# The power-law tail and the finite moments of a Pearson IV implant profile

## Conventions and the claim

**Student:** I want to describe an arsenic implant by a Pearson IV profile and find where it crosses a lightly doped background. But if the profile falls as a power of depth, its high moments diverge. How can it be fitted to four moments without contradicting itself?

**Lecturer:** The power is steep enough for those four, as we shall prove twice. Let $x$ be the depth, $\Phi$ the dose and $\Phi f$ the concentration, with the density $f$ normalised to one on the whole real line. Angle brackets denote averages over $f$. The projected range is $R_p=\langle x\rangle$, the distance from it is $t=x-R_p$, and the central moments are $\mu_n=\langle t^n\rangle$. The straggle $\sigma$, skewness $g$ and kurtosis $k$ are defined by

$$\sigma^2=\mu_2,\qquad g=\frac{\mu_3}{\sigma^3},\qquad k=\frac{\mu_4}{\sigma^4},$$

so a Gaussian has $k=3$. We say that the moment of order $n$ exists when $\int|t|^n f\,dt$ converges; a cancellation between two divergent tails does not count. I shall abbreviate

$$A=10k-12g^2-18,\qquad C=4k-3g^2,\qquad D=2k-3g^2-6. \tag{1}$$

The type IV condition on the moments is

$$g^2(k+3)^2<4CD, \tag{2}$$

and I include the symmetric case $g=0$. The claim is that, for moments satisfying (2), the Pearson IV profile having those moments falls on both sides as $|t|^{-m}$, with

$$m=\frac{10k-12g^2-18}{2k-3g^2-6}=5+\frac{3(g^2+4)}{D}. \tag{3}$$

Its moment of order $n$ exists if and only if $n<m-1$, and $m>5$.

**Student:** The two forms in (3) agree because $A-5D=3(g^2+4)$. But the second form exceeds 5 when $D$ is positive, and you have not said that it is.

**Lecturer:** That follows from (2) together with the inequality $k\ge1+g^2$. For any distribution with four finite moments, expand a square:

$$\left\langle\left(\frac{t^2}{\sigma^2}-g\frac{t}{\sigma}-1\right)^2\right\rangle=k-g^2-1\ge 0 .$$

Hence $C\ge 4+g^2>0$. The left side of (2) is not negative, so (2) forces $D>0$. The number defined by (3) therefore exceeds 5. What remains is to show that this number is the exponent of the tail, and that the profile has the moments we prescribed.

## First route: the differential equation and a moment recurrence

**Lecturer:** Define the profile as a positive, normalised solution of Pearson's equation

$$\frac{1}{f}\frac{df}{dt}=\frac{t-a}{Q(t)},\qquad Q(t)=b_0+b_1t+b_2t^2, \tag{4}$$

with real coefficients obeying $b_1^2<4b_0b_2$. That inequality is what type IV means in this route. It makes $b_2$ nonzero and leaves $Q$ without a real root, so $f$ is smooth on the whole line. For large $|t|$, whatever the origin of $t$,

$$\frac{d\ln f}{dt}=\frac{1}{b_2t}+O(t^{-2}).$$

**Student:** That is a limiting slope. Could the remainder accumulate into a logarithmic factor and spoil a pure power?

**Lecturer:** The remainder is of order $t^{-2}$, so its integral out to infinity converges. On each side it contributes a constant, plus a term that vanishes as $1/|t|$. Integration gives $\ln f=b_2^{-1}\ln|t|+\text{constant}+O(1/|t|)$, or

$$f=K_\pm|t|^{-m}\left[1+O(1/|t|)\right]\quad(t\to\pm\infty),\qquad m=-\frac{1}{b_2}, \tag{5}$$

with positive constants $K_+$ and $K_-$. The two sides share the exponent, though their amplitudes may differ.

The integrand of the $n$th absolute moment then behaves as $|t|^{n-m}$. Its integral converges if and only if $n-m<-1$, that is, $n<m-1$. Normalisation is the case $n=0$ and requires $m>1$.

**Student:** And at $n=m-1$ itself?

**Lecturer:** There the integrand on the deep side tends to $K_+/t$. Each further factor of $e$ in the upper limit adds an amount tending to $K_+$, so the moment diverges logarithmically and the inequality is strict.

Next we express $b_2$ through the moments. Suppose that the fourth moment exists. Write (4) as $Qf'=(t-a)f$, multiply by $t^n$ and integrate by parts over the whole line:

$$\Big[t^nQf\Big]_{-\infty}^{\infty}-\int\left[nb_0t^{n-1}+(n+1)b_1t^n+(n+2)b_2t^{n+1}\right]f\,dt=\mu_{n+1}-a\mu_n .$$

**Student:** You are about to drop the boundary term. With a power-law tail that needs a reason.

**Lecturer:** By (5) its magnitude goes as $|t|^{n+2-m}$, which tends to zero when $n+2<m$. This is the same as $n+1<m-1$, the condition for $\mu_{n+1}$ to exist. So the boundary term vanishes whenever the highest moment in the equation exists, and then

$$nb_0\mu_{n-1}+\left[(n+1)b_1-a\right]\mu_n+\left[1+(n+2)b_2\right]\mu_{n+1}=0, \tag{6}$$

where the first term is absent for $n=0$. Put $\mu_0=1$ and $\mu_1=0$. The case $n=0$ gives $a=b_1$. With that, the cases $n=1,2,3$ read

$$\begin{aligned}b_0+(1+3b_2)\sigma^2&=0,\\ 2b_1\sigma^2+(1+4b_2)g\sigma^3&=0,\\ 3b_0\sigma^2+3b_1g\sigma^3+(1+5b_2)k\sigma^4&=0.\end{aligned} \tag{7}$$

The first gives $b_0=-(1+3b_2)\sigma^2$ and the second $b_1=-\tfrac12(1+4b_2)g\sigma$. Insert both in the third and multiply by $2/\sigma^4$:

$$-6(1+3b_2)-3g^2(1+4b_2)+2k(1+5b_2)=D+Ab_2=0 .$$

Here $A$ cannot vanish, since $D$ would then vanish too, contrary to $A-5D>0$. Using $A-3D=C$ and $A-4D=2(k+3)$, we obtain

$$b_2=-\frac{D}{A},\qquad a=b_1=-\frac{g\sigma(k+3)}{A},\qquad b_0=-\frac{C\sigma^2}{A}. \tag{8}$$

The discriminant is $b_1^2-4b_0b_2=\sigma^2\left[g^2(k+3)^2-4CD\right]/A^2$, so the absence of a real root is condition (2). Finally, $m=-1/b_2=A/D$, which is (3).

**Student:** That looks circular. You supposed that the fourth moment exists, which already means $m>5$, and now you will conclude that $m>5$.

**Lecturer:** So far we have shown that a type IV profile with a finite kurtosis obeys (2) and (3). A fit needs the converse, so run the argument from the other end. Take the four numbers $R_p$, $\sigma$, $g$, $k$ from any distribution satisfying (2), and measure $t$ from that $R_p$. Then $D>0$ and $A=5D+3(g^2+4)>0$, so (8) defines a set of coefficients, and their $Q$ has no real root.

Solve (4) with these coefficients. The tail law (5) used no moments, so the solution falls with exponent $A/D$, and this exceeds 5 by algebra alone. The solution can therefore be normalised, its moments about $t=0$ exist through the fourth order, and (6) holds for $n=0,1,2,3$.

**Student:** It has four finite moments. Why should they be the four you started from?

**Lecturer:** In (6) the coefficient of $\mu_{n+1}$ is $1-(n+2)/m$, which is positive for $n\le3$ because $m>5$. The four equations thus determine $\mu_1,\dots,\mu_4$ uniquely from $\mu_0=1$. The values $0$, $\sigma^2$, $g\sigma^3$, $k\sigma^4$ satisfy them, since (8) was constructed to solve those equations. They are therefore the moments of the solution, and the first derivation is complete.

## Second route: the explicit density and a beta integral

**Student:** All of that rests on the differential equation and on a boundary term. Can you reach (3) by computing the moments directly?

**Lecturer:** Yes. Start afresh and define the profile by the formula

$$f=K\,(1+y^2)^{-m/2}\,e^{\nu\arctan y},\qquad y=\frac{x-\lambda}{w}. \tag{9}$$

The location $\lambda$ and the asymmetry $\nu$ are real, the width $w$ is positive, $K$ normalises the density, and $\arctan y$ lies between $-\pi/2$ and $\pi/2$. For now $m>1$ is a free parameter with no connection to $g$ or $k$.

As $y\to\pm\infty$ the exponential tends to $e^{\pm\pi\nu/2}$ and $|y|$ approaches $|t|/w$ in ratio. Hence $f$ falls as $K_\pm|t|^{-m}$, with

$$K_\pm=K\,w^m e^{\pm\pi\nu/2}. \tag{10}$$

In this sign convention a positive $\nu$ makes the deep tail the stronger one, by the factor $K_+/K_-=e^{\pi\nu}$.

To see which moments exist, substitute $y=\tan\theta$:

$$\langle|y|^n\rangle=Kw\int_{-\pi/2}^{\pi/2}|\sin\theta|^n(\cos\theta)^{m-2-n}e^{\nu\theta}\,d\theta .$$

The cosine vanishes linearly at each end, while the other factors tend to positive limits. The integral converges if and only if $m-2-n>-1$, which is $n<m-1$. A shift and a rescaling of the variable leave this condition unchanged, so it holds for $t$ as well.

**Student:** That settles convergence, but I still cannot do the integral with an arctangent in the exponent.

**Lecturer:** Factorise it. Since $1\pm iy=(1+y^2)^{1/2}e^{\pm i\theta}$, the choice $\alpha=(m+i\nu)/2$ gives

$$(1+y^2)^{-m/2}e^{\nu\arctan y}=(1+iy)^{-\alpha}(1-iy)^{-\bar\alpha},$$

where the bar denotes complex conjugation and the powers take their principal values. Now use Cauchy's beta integral, which holds for complex $p$ and $q$ with $\operatorname{Re}(p+q)>1$:

$$J(p,q)=\int_{-\infty}^{\infty}\frac{dy}{(1+iy)^p(1-iy)^q}=\frac{\pi\,2^{2-p-q}\,\Gamma(p+q-1)}{\Gamma(p)\,\Gamma(q)}. \tag{11}$$

Taking $p=\alpha$ and $q=\bar\alpha$ fixes the normalisation:

$$K=\frac{2^{m-2}\,|\Gamma(\alpha)|^2}{\pi w\,\Gamma(m-1)}. \tag{12}$$

Introduce the complex variable $Z=1+iy$. Multiplying the density by $Z^n$ lowers $p$ by $n$, so for $n<m-1$

$$\langle Z^n\rangle=\frac{J(\alpha-n,\bar\alpha)}{J(\alpha,\bar\alpha)}=2^n\,\frac{(\alpha-1)(\alpha-2)\cdots(\alpha-n)}{(m-2)(m-3)\cdots(m-1-n)}.$$

Suppose now that $m>5$, so that we may go as far as $n=4$. Define $r=m-2$, $u=\nu/r$ and $z=1+iu$. Then $2\alpha-2=rz$, and

$$\langle Z^n\rangle=\prod_{j=0}^{n-1}\frac{rz-2j}{r-j}. \tag{13}$$

**Student:** If $m$ is not an integer, no denominator in that product vanishes, however large $n$ is. Does that not give finite moments of every order?

**Lecturer:** It gives finite numbers, but for $n\ge m-1$ they are not moments. With $p=\alpha-n$, the condition on (11) reads $m-n>1$. Outside that range the integral diverges, as the substitution $y=\tan\theta$ showed, and (13) no longer represents it.

Within the range, $n=1$ gives $\langle Z\rangle=z$. Thus $\langle y\rangle=u$, $R_p=\lambda+uw$ and $t=w(y-u)$. For the central moments, expand by the binomial theorem and insert (13):

$$\langle(Z-z)^2\rangle=\langle Z^2\rangle-z^2=\frac{z(z-2)}{r-1},$$

$$\langle(Z-z)^3\rangle=\langle Z^3\rangle-3z\langle Z^2\rangle+2z^3=\frac{4z(z-1)(z-2)}{(r-1)(r-2)},$$

$$\begin{aligned}\langle(Z-z)^4\rangle&=\langle Z^4\rangle-4z\langle Z^3\rangle+6z^2\langle Z^2\rangle-3z^4\\&=\frac{3z(z-2)\left[(r+6)z(z-2)+8\right]}{(r-1)(r-2)(r-3)}.\end{aligned}$$

We have $Z-z=it/w$, $z-1=iu$ and $z(z-2)=-(1+u^2)$. Dividing out the powers of $i$ leaves real results:

$$\begin{aligned}\mu_2&=\frac{w^2(1+u^2)}{r-1},\qquad \mu_3=\frac{4w^3u(1+u^2)}{(r-1)(r-2)},\\ \mu_4&=\frac{3w^4(1+u^2)\left[(r+6)(1+u^2)-8\right]}{(r-1)(r-2)(r-3)}.\end{aligned} \tag{14}$$

**Student:** Those contain $w$ and $u$ as well as the exponent. Your claim has neither.

**Lecturer:** The width cancels from $g$ and $k$. With $s=u^2/(1+u^2)$, equation (14) gives

$$g^2=\frac{16s(r-1)}{(r-2)^2},\qquad k=\frac{3(r-1)(r-2+8s)}{(r-2)(r-3)}, \tag{15}$$

and $g$ has the sign of $u$. The first equation says $8s(r-1)=\tfrac12g^2(r-2)^2$. Putting this in the second removes $s$ and cancels a factor $r-2$:

$$2k(r-3)=6(r-1)+3g^2(r-2). \tag{16}$$

This is linear in $r$. Writing $r-1=(r-3)+2$ and $r-2=(r-3)+1$ turns it into $D(r-3)=3(g^2+4)$. Since $r-3=m-5$, we have (3) again.

**Student:** You supposed $m>5$ here too, and condition (2) has not appeared. Does every pair $g$, $k$ satisfying (2) and $k\ge1+g^2$ come from some curve of the form (9)?

**Lecturer:** Given such a pair, we know $D>0$, so define $r=3+3(g^2+4)/D$, which exceeds 3. Then $r-1=C/D$ and $r-2=2(k+3)/D$, and the first equation of (15) demands

$$s=\frac{g^2(k+3)^2}{4CD}.$$

A real $u$ with $u^2/(1+u^2)=s$ exists if and only if $0\le s<1$, and that is condition (2). The remaining parameters are

$$\begin{aligned}u&=\operatorname{sgn}(g)\sqrt{\frac{s}{1-s}},& \nu&=ru,\\ w&=\sigma\sqrt{(r-1)(1-s)},& \lambda&=R_p-uw.\end{aligned} \tag{17}$$

This curve has $m=r+2>5$, so (14) applies to it. It returns the prescribed mean, variance and skewness by construction. Its kurtosis satisfies (16), which has a single solution $k$ for given $r>3$ and $g$, so the kurtosis is the prescribed one as well. This completes the second derivation.

## What each route assumes

**Student:** You used two different definitions. How do I know that they describe the same curve?

**Lecturer:** Differentiate the logarithm of (9), using $y=t/w+u$ and $\nu=(m-2)u$:

$$\frac1f\frac{df}{dt}=-\frac{mt+2uw}{(t+uw)^2+w^2}. \tag{18}$$

This is (4) with $b_2=-1/m$, $a=b_1=-2uw/m$ and $b_0=-w^2(1+u^2)/m$, and its denominator has no real root. For given moments, (8) fixes the coefficients uniquely, and a first-order linear equation has a single normalised solution. The two curves therefore coincide. Neither derivation used this identification.

**Student:** Then list the premises separately.

**Lecturer:** The first route assumes that $f$ is positive and obeys (4) on the whole line, with a quadratic that has no real root. Its tools are the expansion at large $|t|$ and integration by parts, with the boundary term shown to vanish. It needs no explicit solution, and it leaves the amplitudes $K_\pm$ unevaluated.

The second route assumes the explicit form (9) on the whole line, with real parameters and $w>0$. Its tool is Cauchy's integral (11), with principal powers and $\operatorname{Re}(p+q)>1$. It needs no differential equation and no boundary term, and it supplies the amplitudes through (10) and (12).

In going from a curve to its moments, both assume a finite fourth moment. In going from moments to a curve, both assume $\sigma>0$, $k\ge1+g^2$ and condition (2), and both then prove $m>5$.

**Student:** But I can put $m=4$ in (9), and the curve is still normalisable. Is that not a counterexample?

**Lecturer:** That curve has moments of order $n<3$, so it has a mean and a variance but neither skewness nor kurtosis. No pair $g$, $k$ leads to it through (17). The bound $m>5$ is a statement about the profiles specified by four moments.

For those profiles the bound cannot be raised. At fixed $g$, equation (3) gives $\partial m/\partial k=-6(g^2+4)/D^2$, so a larger kurtosis means a slower decay. As $k\to\infty$, $m$ tends to 5 and $s$ tends to $g^2/32$, so (2) remains satisfied at large $k$ if $g^2<32$.

**Student:** So four moments of an implant tell me how its tail decays?

**Lecturer:** They do so once the Pearson form is assumed, and neither route derives that form from a stopping law. Take a distribution with weights $1/12$, $5/6$ and $1/12$ at the depths $R_p-d$, $R_p$ and $R_p+d$. It has $\mu_2=d^2/6$, $\mu_3=0$ and $\mu_4=d^4/6$, so $g=0$ and $k=6$, and (2) holds. Its Pearson IV fit has $m=7$ and no sixth moment, although the original has no tail and has finite moments of every order. The power law belongs to the chosen family.

## A model arsenic tail at a lightly doped junction

**Student:** Then let me choose that family for arsenic at 30 keV, with a dose of 10¹⁴ cm$^{-2}$ and a uniform acceptor background $N_B$ of 10¹⁵ cm$^{-3}$. Can I find the junction from the power law?

**Lecturer:** Take a model profile with the assumed values $R_p$ = 25 nm, $\sigma$ = 9 nm and $g$ = 0.5, and compare three assumed kurtoses, 3.6, 4 and 6. The energy enters through these assumed moments alone, so the results are those of the model. We let nothing diffuse, count each arsenic atom as one donor, and define the junction depth $x_j=R_p+t_j$ by $\Phi f=N_B$ on the deep side. By (18), $f$ decreases steadily beyond its peak at $t=a$, so there is one such crossing when the peak concentration exceeds $N_B$.

For the middle kurtosis, (3) gives $m$ = 15.2 and the type IV test gives $s$ = 0.161. Equation (17) then gives $\nu$ = 5.78, $w$ = 28.8 nm and $\lambda$ = 12.4 nm.

**Student:** Your profile extends to negative depths, outside the wafer.

**Lecturer:** In the wafer we use its restriction to $x\ge0$, without renormalising. For the middle kurtosis, the integral of (9) over $x<0$ is 0.12 percent of the dose. The four fitted moments refer to the whole line. The restriction keeps the deep tail, so its moments exist under the same condition $n<m-1$.

Now replace $f$ by its asymptote $K_+t^{-m}$. The crossing would then lie at

$$x_*=R_p+t_*,\qquad t_*=\left(\frac{\Phi K_+}{N_B}\right)^{1/m}.$$

For $g\ge0$ and $t>0$ we have $y\ge t/w$, so $(1+y^2)^{-m/2}<(t/w)^{-m}$, while $e^{\nu\arctan y}\le e^{\pi\nu/2}$. Hence $f<K_+t^{-m}$, and $x_*$ is an upper bound on the junction depth.

To measure how far the slope is from its limit, define the local exponent $m_{\rm loc}=-d\ln f/d\ln t$. From (18),

$$m_{\rm loc}=\frac{t(mt+2uw)}{(t+uw)^2+w^2}=m-\frac{2(m-1)uwt+mw^2(1+u^2)}{(t+uw)^2+w^2}. \tag{19}$$

For $g\ge0$ and $t>0$ it is smaller than $m$, and it tends to $m$ at large depth. Solving $\Phi f=N_B$ with the full density (9) gives the following values; all three cases satisfy (2).

| $k$ | $m$ | Highest finite integer order | $x_j$ (nm) | $x_*$ (nm) | $m_{\rm loc}$ at $x_j$ |
|---|---|---|---|---|---|
| 3.6 | 33.3 | 32 | 86.3 | 164 | 12.6 |
| 4 | 15.2 | 14 | 94.6 | 124 | 9.94 |
| 6 | 7.43 | 6 | 117 | 125 | 6.67 |

**Student:** A Gaussian with the same range and straggle crosses the background at $R_p+\sigma\left\{2\ln\left[\Phi/(\sqrt{2\pi}\,\sigma N_B)\right]\right\}^{1/2}$, which is 66.6 nm. All three junctions lie deeper than that.

**Lecturer:** And they move deeper from row to row, by 30.6 nm between the first and the last, although the first three moments are the same. The bound $x_*$ is closest in the last row, where $m$ is smallest.

Where do three profiles with the same range, straggle and skewness part company? The plot shows $\Phi f$ from (9) on a logarithmic scale for the three kurtoses, with the dose, $R_p$ = 25 nm, $\sigma$ = 9 nm and $g$ = 0.5 held fixed. The curves lie close together around the peak but fan out in the deep tail, where a larger $k$ gives a slower decay, so they cross the background at 86.3, 94.6 and 117 nm, all beyond the Gaussian junction marked at 66.6 nm.

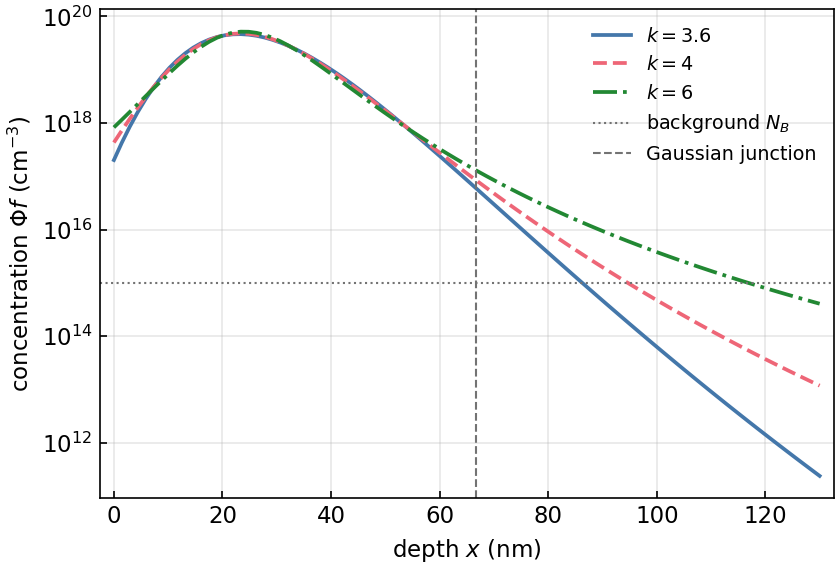

**Student:** If I lower the background tenfold, does $t_j$ grow by the factor $10^{1/m}$?

**Lecturer:** That factor applies to $t_*$. For the junction itself, differentiating $\Phi f=N_B$ gives $d\ln t_j/d\ln N_B=-1/m_{\rm loc}$. Since $m_{\rm loc}<m$ by (19), $t_j$ grows by a larger factor. For the middle kurtosis $10^{1/m}$ is 1.16, whereas $t_j$ grows by the factor 1.25, and the model junction moves from 94.6 nm to 112 nm.